# Placzek–Teller coefficients of a linear rotor

## 1. Premises and statement

- The molecule is a rigid linear rotor in a $^1\Sigma$ state with no vibrational angular momentum. Its axis is the unit vector $\mathbf n$. Its rotational states are the spherical harmonics $|JM\rangle=Y_{JM}(\mathbf n)$, with Condon–Shortley phases.
- Angular momentum is in units of $\hbar$. On the unit sphere $\hat J^2=-\nabla^2$, with eigenvalue $X=J(J+1)$. Primes mark the final state.
- The $2J+1$ initial sublevels are populated equally and incoherently. Final sublevels are not resolved.
- Raman scattering is non-resonant and is described by a real symmetric polarisability, with components $\alpha_\parallel$ along the axis and $\alpha_\perp$ across it. These and the quadrupole moment $\Theta$ do not depend on $J$.

Axial symmetry leaves one traceless symmetric tensor, $t_{ij}=n_in_j-\tfrac13\delta_{ij}$. The polarisability and quadrupole tensors are therefore

$$\alpha_{ij}=\bar\alpha\,\delta_{ij}+\gamma\,t_{ij},\qquad \Theta_{ij}=\tfrac32\,\Theta\,t_{ij},\tag{1}$$

with $\bar\alpha=(\alpha_\parallel+2\alpha_\perp)/3$ and $\gamma=\alpha_\parallel-\alpha_\perp$.

Let $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. The isotropic part is a multiple of $C_{00}=1$. The five independent components of $t_{ij}$ are linear combinations of the five $C_{2q}$. Define the strength factor of rank $k$:

$$b^{(k)}(J,J')=\frac1{2J+1}\sum_{M,M',q}\bigl|\langle J'M'|C_{kq}|JM\rangle\bigr|^2.\tag{2}$$

The Placzek–Teller coefficients are $b=b^{(2)}$.

**Result.** Rank 2 allows $\Delta J=J'-J=+2,\,0,\,-2$, the S, Q and O branches, with

$$\begin{aligned}
b_+&=b(J,J+2)=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)},\\
b_0&=b(J,J)=\frac{J(J+1)}{(2J-1)(2J+3)},\\
b_-&=b(J,J-2)=\frac{3J(J-1)}{2(2J+1)(2J-1)},
\end{aligned}\tag{3}$$

and $b_++b_0+b_-=1$. Rank 0 gives $b^{(0)}=\delta_{JJ'}$: the isotropic part feeds only the Q branch.

The plot below shows the three coefficients (3) for $J\ge1$, drawn as continuous curves although only integer $J$ occur. As $J$ grows, $b_+$ falls and $b_-$ rises from zero towards the common limit $3/8$, so the S coefficient always exceeds the O coefficient. The Q coefficient $b_0$ settles much faster, approaching $1/4$ from above.

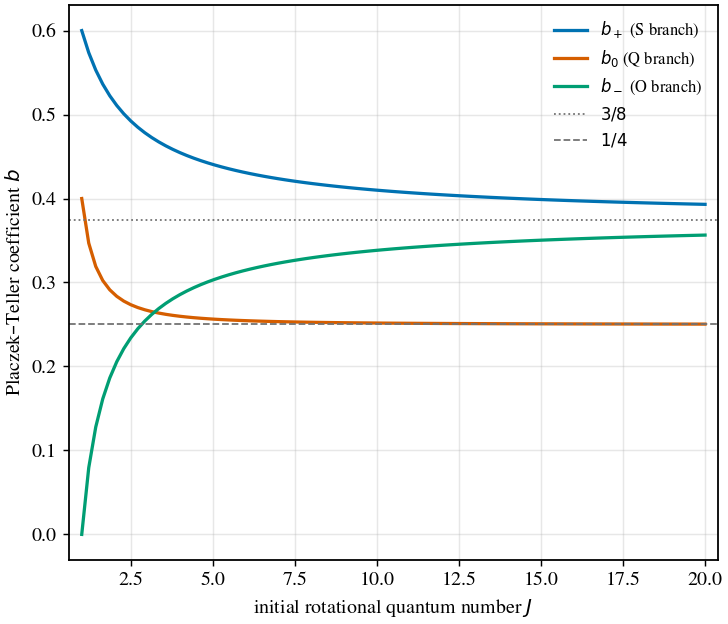

## 2. Route 1: angular-momentum coupling

**Factorisation.** Gaunt's integral of three spherical harmonics, which is the Wigner–Eckart theorem with its reduced element evaluated, reads

$$\langle J'M'|C_{kq}|JM\rangle=(-1)^{M'}\sqrt{(2J+1)(2J'+1)}\begin{pmatrix}J'&k&J\\-M'&q&M\end{pmatrix}\begin{pmatrix}J'&k&J\\0&0&0\end{pmatrix}.\tag{4}$$

The first $3j$ symbol carries the dependence on the projections. When $J'$, $k$, $J$ satisfy the triangle condition, its square summed over $M'$, $q$, $M$ is 1. Otherwise both symbols vanish. Inserting (4) in (2),

$$b^{(k)}(J,J')=(2J'+1)\begin{pmatrix}J'&k&J\\0&0&0\end{pmatrix}^2.\tag{5}$$

**Selection rule.** For $k=2$ the triangle condition is $|J-2|\le J'\le J+2$. Reversing all projections multiplies a $3j$ symbol by $(-1)^{J'+k+J}$, so the symbol in (5) vanishes when $J'+J$ is odd. This removes $\Delta J=\pm1$ and leaves $\Delta J=0,\pm2$. The triangle condition also forbids $0\to0$.

**Closed form.** For an even sum $j_1+j_2+j_3=2g$ that satisfies the triangle condition, Racah's formula gives

$$\begin{pmatrix}j_1&j_2&j_3\\0&0&0\end{pmatrix}^2=\frac{(g!)^2}{(2g+1)!}\prod_{i=1}^3\frac{(2g-2j_i)!}{[(g-j_i)!]^2}.\tag{6}$$

**S branch.** With $J'=J+2$ we have $g=J+2$, and the differences $g-j_i$ are $0,\,J,\,2$:

$$\begin{pmatrix}J+2&2&J\\0&0&0\end{pmatrix}^2=\frac{6\,(2J)!}{(2J+5)!}\left[\frac{(J+2)!}{J!}\right]^2=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)(2J+5)}.\tag{7}$$

The last step cancels $(2J+2)(2J+4)=4(J+1)(J+2)$. Multiplication by $2J'+1=2J+5$ gives $b_+$.

**Q branch.** With $J'=J\ge1$ we have $g=J+1$, and the differences are $1,\,J-1,\,1$:

$$\begin{pmatrix}J&2&J\\0&0&0\end{pmatrix}^2=\frac{4\,(2J-2)!}{(2J+3)!}\left[\frac{(J+1)!}{(J-1)!}\right]^2=\frac{J(J+1)}{(2J-1)(2J+1)(2J+3)}.$$

Multiplication by $2J+1$ gives $b_0$. The expression in (3) vanishes at $J=0$, so it covers that case too.

**O branch.** Expression (6) is symmetric in the three $j_i$. For $J\ge2$, replace $J$ by $J-2$ in (7):

$$\begin{pmatrix}J-2&2&J\\0&0&0\end{pmatrix}^2=\frac{3J(J-1)}{2(2J-3)(2J-1)(2J+1)}.$$

Multiplication by $2J-3$ gives $b_-$. The expression in (3) vanishes at $J=0$ and $1$, where no level $J-2$ exists.

**Sum.** Over the common denominator $2(2J-1)(2J+1)(2J+3)$, the numerators of (3) add to

$$3(J+1)(J+2)(2J-1)+2J(J+1)(2J+1)+3J(J-1)(2J+3)=16J^3+24J^2-4J-6.$$

This equals the expanded denominator, so the sum is 1.

**Isotropic part.** For $k=0$ the triangle condition forces $J'=J$. Equation (6) gives $1/(2J+1)$ for the squared symbol, and (5) gives $b^{(0)}=\delta_{JJ'}$.

## 3. Route 2: sum rules on the sphere

**Real bases.** The sum (2) is unchanged by a unitary change of basis within each multiplet. Replace the $Y_{JM}$ by real orthonormal harmonics $f_s$, with $s=1,\dots,2J+1$. Replace the $C_{2q}$ by five real harmonics $u_a$, each with $\int u_a^2\,d\Omega=4\pi/5$.

**Selection rule.** The functions $f_s$ and $u_a$ are restrictions to the sphere of homogeneous polynomials of degrees $J$ and 2. Their product has degree $J+2$. On the sphere, a homogeneous polynomial of degree $l$ is a sum of harmonics of degrees $l,\,l-2,\,l-4,\dots$ Hence $J'\le J+2$, and $J'-J$ is even.

Multiplication by the real function $u_a$ is Hermitian, so the same argument applies with the two levels exchanged: $J\le J'+2$. Three unknowns remain, $b_+$, $b_0$ and $b_-$.

**Moments.** Put $\psi_{as}=u_af_s$. The squared norm of its projection on level $J'$, summed over $a$ and $s$, is $(2J+1)\,b(J,J')$. Completeness of the harmonics then gives

$$\mu_p\equiv\sum_{J'}b(J,J')\,(X'-X)^p=\frac1{2J+1}\sum_{a,s}\int\psi_{as}\,(\hat J^2-X)^p\,\psi_{as}\,d\Omega.\tag{8}$$

Since $-\nabla^2u_a=6u_a$ and $-\nabla^2f_s=Xf_s$, the product rule gives

$$(\hat J^2-X)\,\psi_{as}=6\,u_af_s-2\,\nabla u_a\cdot\nabla f_s.\tag{9}$$

**Sums over a multiplet.** A rotation mixes the $f_s$ by an orthogonal matrix, so $\sum_sf_s^2$ is constant on the sphere. Normalisation fixes the constant. Take its gradient, and then the divergence of that gradient:

$$\sum_sf_s^2=\frac{2J+1}{4\pi},\qquad\sum_sf_s\nabla f_s=0,\qquad\sum_s|\nabla f_s|^2=X\,\frac{2J+1}{4\pi}.\tag{10}$$

The tensor $\sum_s\nabla f_s\otimes\nabla f_s$ lies in the tangent plane at $\mathbf n$. It is symmetric and invariant under rotations about $\mathbf n$, so it is a multiple of the unit tensor $\mathbb 1$ of that plane. Its trace is given by (10), and $\operatorname{tr}\mathbb 1=2$. Therefore

$$\sum_s\nabla f_s\otimes\nabla f_s=\frac X2\,\frac{2J+1}{4\pi}\,\mathbb 1.\tag{11}$$

The same argument for degree 2, with the normalisation of the $u_a$, gives

$$\sum_au_a^2=1,\qquad\sum_au_a\nabla u_a=0,\qquad\sum_a\nabla u_a\otimes\nabla u_a=3\,\mathbb 1.\tag{12}$$

**Three sum rules.**

- For $p=0$ the summed integrand of (8) is the constant $(2J+1)/4\pi$. Thus $\mu_0=1$.
- For $p=1$ the first term of (9) gives $6\mu_0$. The second contains $\bigl(\sum_au_a\nabla u_a\bigr)\cdot\bigl(\sum_sf_s\nabla f_s\bigr)=0$. Thus $\mu_1=6$.
- For $p=2$, Hermiticity of $\hat J^2$ turns the integrand into the square of (9). The cross term vanishes as for $p=1$. The squared gradient term is the contraction of the tensors in (11) and (12):

$$\mu_2=36+\frac4{2J+1}\sum_{a,s}\int(\nabla u_a\cdot\nabla f_s)^2\,d\Omega=36+4\cdot3\cdot\frac X2\cdot2=36+12X.$$

**Solution.** The differences $X'-X$ are $2(2J+3)$ for S, zero for Q and $-2(2J-1)$ for O. The rules for $\mu_1$ and $\mu_2$ become

$$\begin{aligned}
(2J+3)\,b_+-(2J-1)\,b_-&=3,\\
(2J+3)^2\,b_++(2J-1)^2\,b_-&=9+3J(J+1).
\end{aligned}$$

Multiply the first equation by $2J-1$ and add it to the second:

$$2(2J+1)(2J+3)\,b_+=3J^2+9J+6=3(J+1)(J+2).$$

Multiply the first by $2J+3$ and subtract it from the second:

$$2(2J+1)(2J-1)\,b_-=3J^2-3J=3J(J-1).$$

Finally $\mu_0=1$ gives

$$b_0=1-b_+-b_-=1-\frac{3(J^2+J-1)}{(2J-1)(2J+3)}=\frac{J(J+1)}{(2J-1)(2J+3)}.$$

These are the coefficients (3).

**Isotropic part.** Replace the $u_a$ by the constant 1. The product is then $f_s$ itself, which lies wholly in level $J$. Hence $b^{(0)}=\delta_{JJ'}$.

## 4. What each route assumes

**Both routes** use the premises of section 1:

- The states are functions of $\mathbf n$ alone. This is where the $^1\Sigma$ state and the absence of vibrational angular momentum enter.
- The molecular constants in (1) do not depend on $J$, so they factor out of the matrix elements.
- The sublevels have equal weights, so the sums run over complete multiplets.

Neither route uses the level energies. Route 2 uses the eigenvalues of $\hat J^2$, which are fixed by the geometry of the sphere.

**Route 1** takes three results of coupling theory as given: Gaunt's integral (4), the normalisation and symmetry of the $3j$ symbols, and the closed form (6). The phase convention enters (4) and drops out of (5). The route supplies each amplitude between sublevels, and (5) holds for any integer rank $k$. The unit sum follows after the three coefficients have been found separately.

**Route 2** takes as given the completeness of the harmonics, the decomposition of homogeneous polynomials, and the Hermiticity and rotational invariance of $\hat J^2$. It needs no coupling coefficient and no phase convention. The unit sum is proved first and serves as one of the equations. The system closes because rank 2 leaves three branches with three distinct values of $X'-X$, which three moments determine.

## 5. Line strengths

**Raman.** Let the incident and detected light have real unit polarisation vectors $\mathbf e$ and $\mathbf e'$, at an angle $\chi$. Define the line strength

$$\mathcal R(J,J')=\frac1{2J+1}\sum_{M,M'}\bigl|\langle J'M'|\,\mathbf e'\cdot\alpha\cdot\mathbf e\,|JM\rangle\bigr|^2.$$

Expand $\mathbf e'\cdot t\cdot\mathbf e=\sum_qv_qC_{2q}$. The matrix

$$\frac1{2J+1}\sum_{M,M'}\langle J'M'|C_{2q}|JM\rangle^*\,\langle J'M'|C_{2q'}|JM\rangle$$

commutes with the irreducible rank-2 representation and has trace $b$. By Schur's lemma it equals $b\,\delta_{qq'}/5$. The anisotropic strength is thus $\gamma^2b\sum_q|v_q|^2/5$.

The factor $\sum_q|v_q|^2/5$ is the spherical average of $(\mathbf e'\cdot t\cdot\mathbf e)^2$. The averages of $n_in_j$ and $n_in_jn_kn_l$ are $\delta_{ij}/3$ and $(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})/15$, so this factor is

$$\frac{1+2\cos^2\chi}{15}-\frac{\cos^2\chi}9=\frac{3+\cos^2\chi}{45}.$$

The cross term between $\bar\alpha$ and $\gamma$ contains $\sum_M\langle JM|C_{2q}|JM\rangle$. It vanishes because $\sum_M|Y_{JM}|^2$ is constant and $C_{2q}$ averages to zero. Hence

$$\mathcal R(J,J')=\bar\alpha^2\cos^2\chi\;\delta_{JJ'}+\frac{3+\cos^2\chi}{45}\,\gamma^2\,b(J,J').\tag{13}$$

Every S and O line therefore has the depolarisation ratio $\mathcal R(\chi=\pi/2)/\mathcal R(\chi=0)=3/4$.

**Quadrupole.** For two directions, $\sum_{ij}t_{ij}(\mathbf n_1)\,t_{ij}(\mathbf n_2)=\tfrac23P_2(\mathbf n_1\cdot\mathbf n_2)$, with $P_2$ the Legendre polynomial. By the addition theorem this is $\tfrac23\sum_qC_{2q}^*(\mathbf n_1)\,C_{2q}(\mathbf n_2)$. With (1) and (2),

$$\frac1{2J+1}\sum_{M,M',i,j}\bigl|\langle J'M'|\Theta_{ij}|JM\rangle\bigr|^2=\tfrac32\,\Theta^2\,b(J,J').$$

The quadrupole branches carry the same coefficients, with no isotropic term.

## 6. A CO₂-type rotor with even $J$

**Model.** Represent a process gas by rigid, symmetric, linear O–C–O rotors with end masses $m$ = 16 amu and an assumed bond length $d$ = 120 pm. Assume identical end nuclei of spin zero and a totally symmetric vibronic state. All numbers below belong to this model.

**Allowed levels.** Exchange of the end nuclei sends $\mathbf n$ to $-\mathbf n$ and multiplies the wavefunction by $(-1)^J$. Bose symmetry requires the factor $+1$, so only even $J$ occur. The rule $\Delta J=0,\pm2$ connects even levels with even levels, and (3) holds unchanged.

**Positions.** The energies are $hcB\,J(J+1)$, with $B=h/(8\pi^2cI)$ and $I=2md^2$. This gives $B$ = 0.366 cm⁻¹.

- The S line from $J=0,2,4,\dots$ has the Stokes shift $B(4J+6)$.
- The O line from $J=2,4,6,\dots$ has the anti-Stokes shift $B(4J-2)$.
- The Q lines are unshifted.

The first line on either side lies at $6B$ = 2.20 cm⁻¹. The spacing is $8B$ = 2.93 cm⁻¹.

**Weights.** At temperature $T$ put $x=hcB/k_BT$. The populations are

$$p_J=\frac{(2J+1)\,e^{-xJ(J+1)}}Z,\qquad Z=\sum_{J\ \mathrm{even}}(2J+1)\,e^{-xJ(J+1)}.$$

By (13), a line's share of the total anisotropic strength is $p_J\,b(J,J')$. For the S branch this is

$$w_J=p_J\,b_+=\frac{3(J+1)(J+2)}{2(2J+3)}\,\frac{e^{-xJ(J+1)}}Z.$$

At $T$ = 300 K, $x$ = 0.00175 and $Z$ = 285.

| $J$ | S shift (cm⁻¹) | $b_+$ | $b_0$ | $b_-$ | $w_J$ |
|---|---|---|---|---|---|
| 0 | 2.20 | 1 | 0 | 0 | 0.00351 |
| 2 | 5.12 | 0.514 | 0.286 | 0.200 | 0.00892 |
| 4 | 8.05 | 0.455 | 0.260 | 0.286 | 0.0139 |
| 16 | 25.6 | 0.397 | 0.251 | 0.352 | 0.0285 |
| 30 | 46.1 | 0.387 | 0.250 | 0.363 | 0.0162 |

With $J$ treated as continuous, the second derivative of $\ln w_J$ is $(J+\tfrac32)^{-2}-(J+1)^{-2}-(J+2)^{-2}-2x$, which is negative. There is thus a single maximum. Since $w_{16}$ exceeds both $w_{14}$ and $w_{18}$, the S line of greatest weight starts from $J=16$.

Equation (5) gives $(2J+1)\,b(J,J')=(2J'+1)\,b(J',J)$. The O line from $J+2$ and the S line from $J$ therefore have weights in the ratio $e^{-x(4J+6)}$, which is 0.884 for $J=16$.

Summed over even $J$, the S, Q and O branches take the fractions 0.402, 0.251 and 0.347 of the anisotropic strength. Because $\mu_1=6$ for each $J$, the mean shift weighted by these strengths, with Stokes shifts counted positive, is $6B$ at every temperature.